# How long a word line takes to settle before a multilevel read

A word-line plate in a 3D NAND block is driven at one end. The far end follows late, and the voltage error remaining there is here required to be a small fraction of the spacing of the threshold states. For a uniform line of total resistance $R$ and total capacitance $C$, driven by a step $\Delta V$, the far-end error falls to a small value $\delta$ after

$$t_s=\frac{4RC}{\pi^2}\,\ln\frac{4\,\Delta V}{\pi\,\delta}.$$

Two derivations follow. At each **Predict** prompt, cover the lines below it and answer first.

## The line and its conventions

Let $\xi=x/L$ run from 0 at the driver to 1 at the far end, and let $\tau=RC$. Voltages are measured from the uniform initial voltage, so $V(\xi,0)=0$. The driver is ideal: $V(0,t)=\Delta V$ for $t>0$. The far end is open. The neighbouring conductors stay at fixed potentials, and inductance and leakage are left out.

With current $I$ counted positive away from the driver, Ohm's law and charge conservation read

$$\frac{\partial V}{\partial \xi}=-RI,\qquad \frac{\partial I}{\partial \xi}=-C\,\frac{\partial V}{\partial t}.$$

**Predict:** what equation remains when $I$ is eliminated?

Differentiating the first relation and inserting the second gives

$$\tau\,\frac{\partial V}{\partial t}=\frac{\partial^2V}{\partial \xi^2},\qquad \left.\frac{\partial V}{\partial \xi}\right|_{\xi=1}=0 .$$

The boundary condition states that no current leaves the open end.

## Route 1: decay modes of the error

Work with the error $u=\Delta V-V$. It obeys the same diffusion equation, with $u(0,t)=0$, $\partial u/\partial\xi=0$ at $\xi=1$, and $u(\xi,0)=\Delta V$.

**Step 1: find the modes.** Insert $u=X(\xi)\,e^{-k^2t/\tau}$. Then

$$X''=-k^2X,\qquad X(0)=0,\qquad X'(1)=0 .$$

Multiplying by $X$ and integrating by parts gives $\int_0^1X'^2d\xi=k^2\int_0^1X^2d\xi$. Since $X(0)=0$ excludes a nonzero constant, $k^2>0$, and every mode decays.

**Predict:** which values of $k$ fit the two ends?

The condition at the driver selects $X=\sin k\xi$. The condition at the far end requires $\cos k=0$, so

$$k_n=\frac{(2n+1)\pi}{2},\qquad n=0,1,2,\dots$$

The slowest mode is a quarter wave.

**Step 2: fit the initial error.** These sines are orthogonal and complete on $0<\xi<1$, and each has $\int_0^1\sin^2k_n\xi\,d\xi=\tfrac12$. The coefficients are

$$b_n=2\Delta V\int_0^1\sin k_n\xi\,d\xi=\frac{2\Delta V}{k_n}=\frac{4\Delta V}{(2n+1)\pi}.$$

At the far end $\sin k_n=(-1)^n$. Writing $y=e^{-\pi^2t/(4\tau)}$, the error there is

$$u(1,t)=\frac{4\Delta V}{\pi}\left(y-\frac{y^9}{3}+\frac{y^{25}}{5}-\cdots\right).$$

**Step 3: keep the slowest mode, with a bound.**

**Predict:** does dropping the later terms overestimate or underestimate the error?

For $t>0$ we have $0<y<1$, so the series alternates with falling magnitudes. Its partial sums therefore enclose the error:

$$\frac{4\Delta V}{\pi}\left(y-\frac{y^9}{3}\right)<u(1,t)<\frac{4\Delta V}{\pi}\,y .$$

The single mode is an overestimate. Setting it equal to $\delta$ gives $y_s=\pi\delta/(4\Delta V)$, and the logarithm gives

$$t_s=\frac{4\tau}{\pi^2}\ln\frac{4\Delta V}{\pi\delta}.$$

The upper bound falls with time, so the error stays below $\delta$ from $t_s$ onward.

How far is $t_s$ from a time $t_*$ at which the full error equals $\delta$? Let $y_*$ be the value of $y$ at $t_*$. The two bounds give $y_*(1-y_*^8/3)<y_s<y_*$, hence

$$0<t_s-t_*<-\frac{4\tau}{\pi^2}\ln\left(1-\frac{y_*^8}{3}\right).$$

The lower bound also gives $y_*<3y_s/2$. As $\delta/\Delta V\to0$, both $y_*$ and the difference in time go to zero. This is the meaning of "small" in the result.

The full far-end error is compared here with its two bounds, the slowest mode alone and the first two modes, as $u(1,t)/\Delta V$ against $t/RC$; in these units the curves hold for any $R$, $C$ and $\Delta V$. At early times the slowest mode clearly overestimates the error, which stays near its initial value. The three curves then merge while the error is still a sizeable fraction of the step, and from there on the single mode is enough.

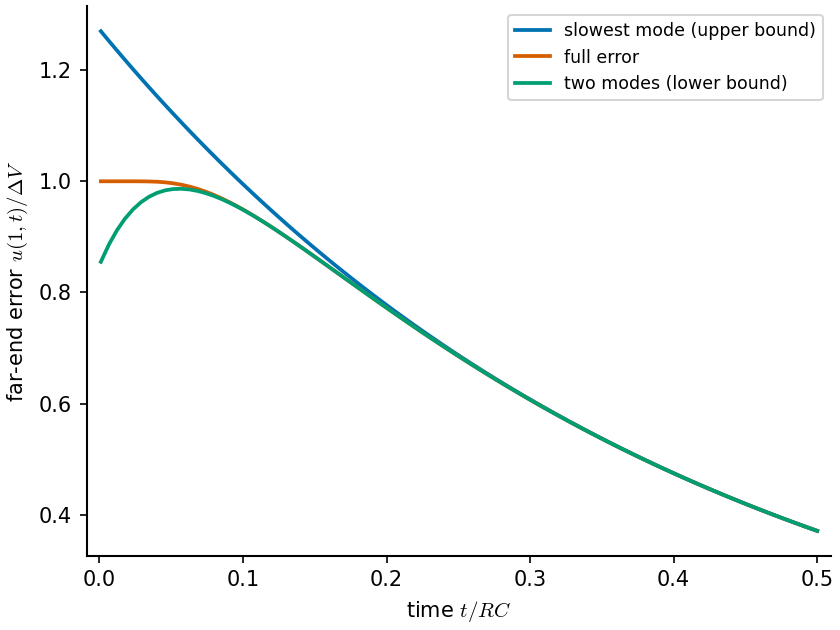

## Route 2: poles of the transformed response

This route starts again from the equation for $V$ and uses neither spatial modes nor an expansion of the initial state.

**Step 1: transform time.** For $s>0$ let $\hat V(\xi,s)=\int_0^\infty e^{-st}V(\xi,t)\,dt$. Because $V(\xi,0)=0$,

$$\frac{d^2\hat V}{d\xi^2}=s\tau\,\hat V,\qquad \hat V(0,s)=\frac{\Delta V}{s},\qquad \left.\frac{d\hat V}{d\xi}\right|_{\xi=1}=0 .$$

**Predict:** which hyperbolic function has zero slope at the far end?

It is a cosh centred there. With $z=\sqrt{s\tau}$,

$$\hat V(\xi,s)=\frac{\Delta V}{s}\,\frac{\cosh[z(1-\xi)]}{\cosh z}.$$

The transform of the far-end error is therefore

$$\hat u(s)=\frac{\Delta V}{s}\left(1-\frac1{\cosh z}\right).$$

**Step 2: expand in poles.** The function $1/\cosh z$ has simple poles at $z=\pm i\alpha_n$ with $\alpha_n=(n+\tfrac12)\pi$. The residue at $+i\alpha_n$ is $1/\sinh(i\alpha_n)=-i(-1)^n$, and the residue at $-i\alpha_n$ has the opposite sign.

Mittag-Leffler's theorem applies if the function is bounded on a sequence of growing contours. Take squares centred at zero with sides at $\operatorname{Re}z=\pm N\pi$ and $\operatorname{Im}z=\pm N\pi$, where $N=1,2,\dots$ From

$$|\cosh(p+iq)|^2=\sinh^2p+\cos^2q$$

the modulus of $\cosh z$ is at least 1 on all four sides: $\cos^2q=1$ on the horizontal ones, and $\sinh^2N\pi>1$ on the vertical ones. So $|1/\cosh z|\le1$ there. The theorem states

$$f(z)=f(0)+\sum_j r_j\left(\frac1{z-a_j}+\frac1{a_j}\right)$$

for poles $a_j$ with residues $r_j$, summed in the order in which the contours enclose them. Adding the two poles of each pair gives

$$1-\frac1{\cosh z}=2z^2\sum_{n=0}^{\infty}\frac{(-1)^n}{\alpha_n(\alpha_n^2+z^2)} .$$

**Predict:** what happens to the factor $1/s$ when $z^2=s\tau$ is inserted?

It cancels, and simple fractions remain:

$$\hat u(s)=\Delta V\sum_{n=0}^{\infty}\frac{2(-1)^n}{\alpha_n}\,\frac1{s+\lambda_n},\qquad \lambda_n=\frac{\alpha_n^2}{\tau}.$$

**Step 3: return to time.** Each fraction $1/(s+\lambda_n)$ is the transform of $e^{-\lambda_nt}$. The sum of $1/[\alpha_n(s+\lambda_n)]$ converges for $s>0$, which permits the exchange of sum and integral. By uniqueness of the Laplace transform for continuous functions on $t>0$,

$$u(1,t)=\Delta V\sum_{n=0}^{\infty}\frac{2(-1)^n}{\alpha_n}e^{-\lambda_nt}.$$

**Predict:** which pole governs late times?

It is the one nearest $s=0$, at $s=-\lambda_0=-\pi^2/(4\tau)$. Multiply the sum by $e^{\lambda_0t}$. For $t\ge t_0>0$ the terms with $n\ge1$ then have a total magnitude of at most

$$e^{-(\lambda_1-\lambda_0)(t-t_0)}\,\Delta V\sum_{n=1}^{\infty}\frac2{\alpha_n}e^{-(\lambda_n-\lambda_0)t_0},$$

which goes to zero as $t\to\infty$. Since $2/\alpha_0=4/\pi$,

$$u(1,t)\,e^{\lambda_0t}\longrightarrow\frac{4\Delta V}{\pi}.$$

Call the error at a late time $\delta$ and take the logarithm:

$$t=\frac1{\lambda_0}\ln\frac{4\Delta V}{\pi\delta}+o(1)=\frac{4RC}{\pi^2}\ln\frac{4\Delta V}{\pi\delta}+o(1),$$

where $o(1)$ vanishes in the late-time limit. The leading term is $t_s$.

## What the result means for multilevel reading

Consider a model metal plate of length $L=$ 4 mm and width $w$, with an assumed sheet resistance $R_s=$ 5 Ω. A dielectric of thickness $d=$ 25 nm and assumed relative permittivity $\varepsilon_r=$ 4 separates it from one plate above and one below. Treating both gaps as parallel-plate capacitors,

$$R=\frac{R_sL}{w},\qquad C=\frac{2\varepsilon_r\varepsilon_0wL}{d},\qquad RC=\frac{2R_s\varepsilon_r\varepsilon_0L^2}{d}.$$

**Predict:** does a wider plate settle faster in this model?

No: the width cancels. The length enters squared. Here $RC=$ 227 ns, and the slowest mode has the time constant $4RC/\pi^2=$ 91.9 ns.

Now let a cell store $b$ bits in $2^b$ equally spaced threshold states that span $W=$ 5 V. Allow a far-end error equal to an assumed fraction $\eta=$ 0.05 of the spacing:

$$\delta_b=\frac{\eta W}{2^b-1}.$$

Sensing once at each boundary between neighbouring states takes $2^b-1$ sensings. In this model each sensing follows a step $\Delta V=$ 6 V from a uniform line; the time to restore the uniform line is not counted. The settling contribution to the read time is then $T_b=(2^b-1)\,t_s(\delta_b)$.

| Bits $b$ | Sensings | $\delta_b$ (mV) | $t_s$ (ns) | $T_b$ (µs) |
|---|---|---|---|---|
| 1 | 1 | 250 | 314 | 0.314 |
| 2 | 3 | 83.3 | 415 | 1.25 |
| 3 | 7 | 35.7 | 493 | 3.45 |
| 4 | 15 | 16.7 | 563 | 8.44 |

From three bits to four, the tighter tolerance adds $(4RC/\pi^2)\ln(15/7)=$ 70.0 ns to each sensing. The number of sensings grows by the factor $15/7$, so the total more than doubles.

**Predict:** by what factor does $t_s$ change if identical ideal drivers act at both ends, with the same $\Delta V$ and $\delta$?

By symmetry no current crosses the midpoint, which acts as the open end of a half-line with resistance $R/2$ and capacitance $C/2$. The product falls to $RC/4$, and so $t_s$ at the slowest point, the midpoint, falls to one quarter. For four bits this gives 141 ns.

## What each route assumes

**Both routes** assume a linear line with uniform, constant resistance and capacitance per length, no inductance or leakage, fixed neighbouring potentials, an ideal step at one end, an open far end and a uniform initial voltage. The formula is the leading result for $\delta/\Delta V\to0$.

**Route 1** also uses the completeness of the quarter-wave sines to represent the initial error. Its alternating series supplies bounds at every $t>0$.

**Route 2** also uses the existence and uniqueness of the Laplace transform and Mittag-Leffler's theorem, whose boundedness condition was checked on the squares. It obtains the amplitude $4/\pi$ from a residue and the decay rate from the position of the pole.